Yield-reliability relation for clustered latent defects

A DRAM die that passes test has shown that it carries no defect which fails at test. The same result also says something about the defects that the test can't see, because both kinds depend on the same particle intensity, which varies from die to die. If a die has passed, what is the probability that it is also free of latent defects? The answer follows from the test yield Y, the number g of latent defects per killer defect, and a clustering parameter a:

R = [1 + g(1 − Y^(1/a))]^(−a).

1. Premises and symbols

Particles land on the capacitor array of a die during processing. Each particle belongs to one of three classes:

- a killer particle makes a capacitor defect that fails at test;
- a latent particle makes a capacitor defect that passes the test but can fail later;
- a harmless particle makes neither.

The derivation uses four premises.

(P1) Each die has a particle intensity Θ. Given Θ, the number of particles on the array is Poisson distributed with mean Θ.

(P2) Each particle is a killer with probability p_K, latent with probability p_L and harmless with probability p_H = 1 − p_K − p_L. Its class is independent of Θ, of the number of particles and of the classes of the others. Both p_K and p_L are positive.

(P3) Θ varies from die to die with a gamma distribution of shape a > 0 and finite positive mean.

(P4) The test is perfect and the die has no repair: a die fails if it has at least one killer defect, and passes otherwise. Latent defects don't change the test result.

The numbers of killer and latent defects on a die are K and L. The test yield is Y = P(K = 0), the fraction of all dies that pass. The ratio of latent to killer defects is

g = p_L/p_K.

The quantity sought is the conditional probability R = P(L = 0 | K = 0).

2. Splitting the particles into classes

The first step shows that K and L are independent once the intensity of the die is fixed. Suppose that the array holds k killer, l latent and h harmless particles, so that n = k + l + h. By P1 the total n has probability e^(−Θ) Θ^n/n!. By P2 the classes then follow the multinomial distribution. The number of harmless particles is of no interest, so it is summed over:

P(K = k, L = l | Θ) = Σ_h e^(−Θ) (Θ^n/n!) · [n!/(k! l! h!)] p_K^k p_L^l p_H^h.

The factor n! cancels, and Θ^n splits into Θ^k Θ^l Θ^h. The sum over h from 0 to infinity is the exponential series for e^(p_H Θ). Since −Θ + p_H Θ = −(p_K + p_L)Θ, what remains is a product:

P(K = k, L = l | Θ) = [e^(−p_K Θ) (p_K Θ)^k/k!] · [e^(−p_L Θ) (p_L Θ)^l/l!].   (1)

Given Θ, then, K and L are independent Poisson numbers with means p_K Θ and p_L Θ. Let λ = p_K Θ be the expected number of killer defects on a die of that intensity. The expected number of latent defects is p_L Θ = gλ. One random variable λ therefore sets both means.

3. Averaging over the gamma distribution

Multiplying a gamma variable by a positive constant changes its mean and leaves its shape unchanged. So λ has shape a as well. With μ for its mean, its probability density is

f(λ) = (a/μ)^a λ^(a−1) e^(−aλ/μ)/Γ(a), for λ > 0.   (2)

All the averages needed have the form E[e^(−sλ)] with s ≥ 0. From (2),

E[e^(−sλ)] = [(a/μ)^a/Γ(a)] ∫ λ^(a−1) e^(−(a/μ + s)λ) dλ, with λ from 0 to infinity.

Substitute u = (a/μ + s)λ. The integral becomes (a/μ + s)^(−a) ∫ u^(a−1) e^(−u) du, and the remaining integral is Γ(a) by definition. Hence

E[e^(−sλ)] = [(a/μ)/(a/μ + s)]^a = (1 + sμ/a)^(−a).   (3)

Equation (3) also gives the meaning of a. Its logarithm is −a ln(1 + sμ/a) = −sμ + s²μ²/(2a) − …. The coefficient of −s is the mean and that of s²/2 is the variance, so

E[λ] = μ and Var(λ) = μ²/a.

A small a means a large spread of intensity between dies relative to the mean, that is, strong clustering. For fixed μ the spread vanishes as a grows without bound.

The shared intensity makes killer and latent defects correlated over the population of dies. By (1), E[KL | λ] = λ · gλ, and therefore

Cov(K, L) = gE[λ²] − μ · gμ = g Var(λ) = gμ²/a > 0.

4. The two probabilities

By (1), a die with intensity λ has no killer defect with probability e^(−λ). Averaging with s = 1 in (3) gives the yield:

Y = (1 + μ/a)^(−a).   (4)

The same die has neither a killer nor a latent defect with probability e^(−λ) e^(−gλ) = e^(−(1+g)λ). The product has to be formed before the average is taken, because both factors contain the same λ. With s = 1 + g in (3),

P(K = 0, L = 0) = [1 + (1 + g)μ/a]^(−a).   (5)

5. The conditional probability

By the definition of conditional probability, R is (5) divided by (4):

R = {[1 + (1 + g)μ/a]/[1 + μ/a]}^(−a).

The numerator inside the braces is (1 + μ/a) + gμ/a. Dividing each part by 1 + μ/a gives

R = {1 + g (μ/a)/(1 + μ/a)}^(−a).   (6)

The mean μ can now be replaced by the yield. Raising (4) to the power 1/a gives Y^(1/a) = 1/(1 + μ/a), so that

(μ/a)/(1 + μ/a) = 1 − 1/(1 + μ/a) = 1 − Y^(1/a).

Inserting this in (6) gives the yield-reliability relation:

R = [1 + g(1 − Y^(1/a))]^(−a).   (7)

The fraction of passing dies that carry at least one latent defect is 1 − R.

6. What the test does to the population

Bayes' theorem gives a second route to (7), and shows what the test selects. Among passing dies the density of λ is proportional to f(λ) e^(−λ), hence to

λ^(a−1) e^(−(a/μ + 1)λ).

This is again a gamma density with shape a. Its mean is the shape divided by the rate in the exponent:

μ_pass = a/(a/μ + 1) = μ/(1 + μ/a) = μ Y^(1/a).   (8)

Since Y < 1, passing dies have a lower mean intensity than the whole population. The test has removed dies from the high-intensity side with greater probability, because a die of intensity λ passes with probability e^(−λ).

Equation (4) gives μ = a(Y^(−1/a) − 1), and (8) becomes μ_pass = a(1 − Y^(1/a)). A passing die has no latent defect with probability e^(−gλ), averaged over this new gamma distribution. Using (3) with s = g and with μ_pass in place of μ gives (1 + gμ_pass/a)^(−a), which is (7).

For comparison, a die drawn before test is free of latent defects with probability

U = (1 + gμ/a)^(−a).   (9)

Since μ_pass < μ, it follows that R > U. Passing the test raises the probability of being free of latent defects, although the test detects none of them.

7. The Poisson limit

Now let the clustering vanish while Y and g stay fixed, with 0 < Y < 1. Write ε = 1/a and z = −ln Y > 0, so that Y^(1/a) = e^(−zε). From (7),

−ln R = (1/ε) ln[1 + g(1 − e^(−zε))].

For small ε, 1 − e^(−zε) = zε + O(ε²), and the logarithm is gzε + O(ε²). Dividing by ε and letting ε go to 0 gives −ln R → gz = −g ln Y. Therefore

R → Y^g as a → ∞.   (10)

At finite a the clustered result is larger than this limit. Two inequalities prove it: ln(1 + x) < x for x > 0, and 1 − e^(−x) < x for x > 0. Applied in turn,

−ln R = a ln[1 + g(1 − Y^(1/a))] < ag(1 − Y^(1/a)) < ag(z/a) = −g ln Y.

Hence R > Y^g. At the same yield and the same g, the Poisson formula overstates the fraction of passing dies with latent defects.

The opposite limit follows from a simple bound. The bracket in (7) lies between 1 and 1 + g, so (1 + g)^(−a) < R < 1. As a → 0 at fixed Y and g, the lower bound goes to 1, and so does R. In this limit the passing dies are free of latent defects with a probability that tends to one.

8. High yield

Let d = 1 − Y be the yield loss. An expansion in d shows where clustering enters. The binomial series gives

1 − (1 − d)^(1/a) = d/a + (1/a)(1 − 1/a)d²/2 + O(d³).

Call this quantity v. Then R = (1 + gv)^(−a) = 1 − agv + a(a + 1)g²v²/2 + O(d³). Inserting v and collecting powers of d gives

1 − R = gd + (g/2)[1 − g − (1 + g)/a]d² + O(d³).   (11)

The first-order term g(1 − Y) doesn't contain a. Clustering enters at second order, through the term −(1 + g)/a, which lowers the latent fraction.

9. From latent defects to survival in service

A latent defect need not fail within a given service period. Add a fifth premise.

(P5) Each latent defect fails within the period with probability w, independently of the other defects and of λ. The die survives the period if none of its latent defects fails, and there is no other cause of failure.

A die with l latent defects survives with probability (1 − w)^l. For given λ, the average over the Poisson number L is

Σ_l e^(−gλ) [(gλ)^l/l!] (1 − w)^l = e^(−gλ) e^(gλ(1−w)) = e^(−gwλ).

This has the form used before, with gw in place of g. The rest of the derivation is unchanged, and a passing die survives with probability

S = [1 + gw(1 − Y^(1/a))]^(−a).   (12)

For w = 1 this is R. For w < 1 it is larger than R, since some dies with latent defects survive.

10. Numerical illustration: particles on a DRAM capacitor array

Take a model DRAM die without repair, whose test yield is given as Y = 0.8. The assumed class probabilities of a particle on the capacitor array are p_K = 0.3 for a killer and p_L = 0.06 for a latent defect. The clustering parameter is assumed to be a = 0.5, and the probability that a latent defect fails within the service period is assumed to be w = 0.1. The results belong to this model die.

Ratio of latent to killer defects: g = p_L/p_K = 0.20.

Mean number of killer defects per die before test, from (4): μ = a(Y^(−1/a) − 1) = 0.281.

Mean killer intensity λ among passing dies, from (8): μ_pass = 0.180. These dies have no killer defects, but their latent defects still have the mean gμ_pass = 0.0360 per die.

Probability that a passing die is free of latent defects, from (7): R = 0.9658.

The fractions of dies with at least one latent defect compare as follows:

- all dies before test, 1 − U from (9): 5.19 %
- passing dies, 1 − R from (7): 3.42 %
- passing dies by the Poisson formula, 1 − Y^g: 4.36 %

At the same Y and g, the Poisson formula gives 1.28 times the latent fraction of the clustered model. From (12), the fraction of passing dies that fail within the service period is 1 − S = 0.358 %.

The yield-reliability relation (7) is plotted here as the latent fraction 1 − R of passing dies against the test yield Y, for a = 0.5, a = 2 and the Poisson limit (10), with g = 0.20 held fixed. At the same yield, stronger clustering gives a lower latent fraction, and the Poisson limit lies highest. The curves draw together as Y approaches 1, because the first-order term g(1 − Y) in (11) doesn't contain a.

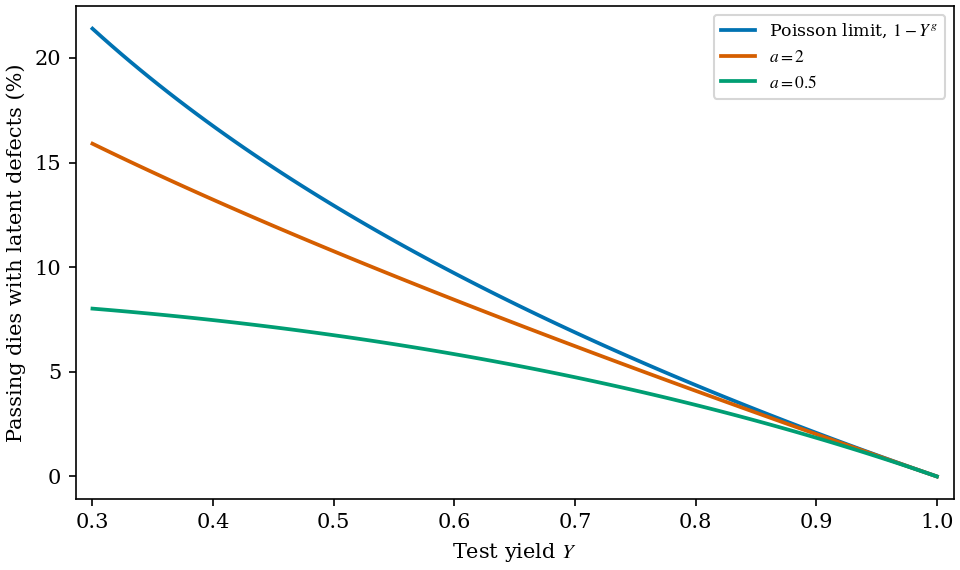

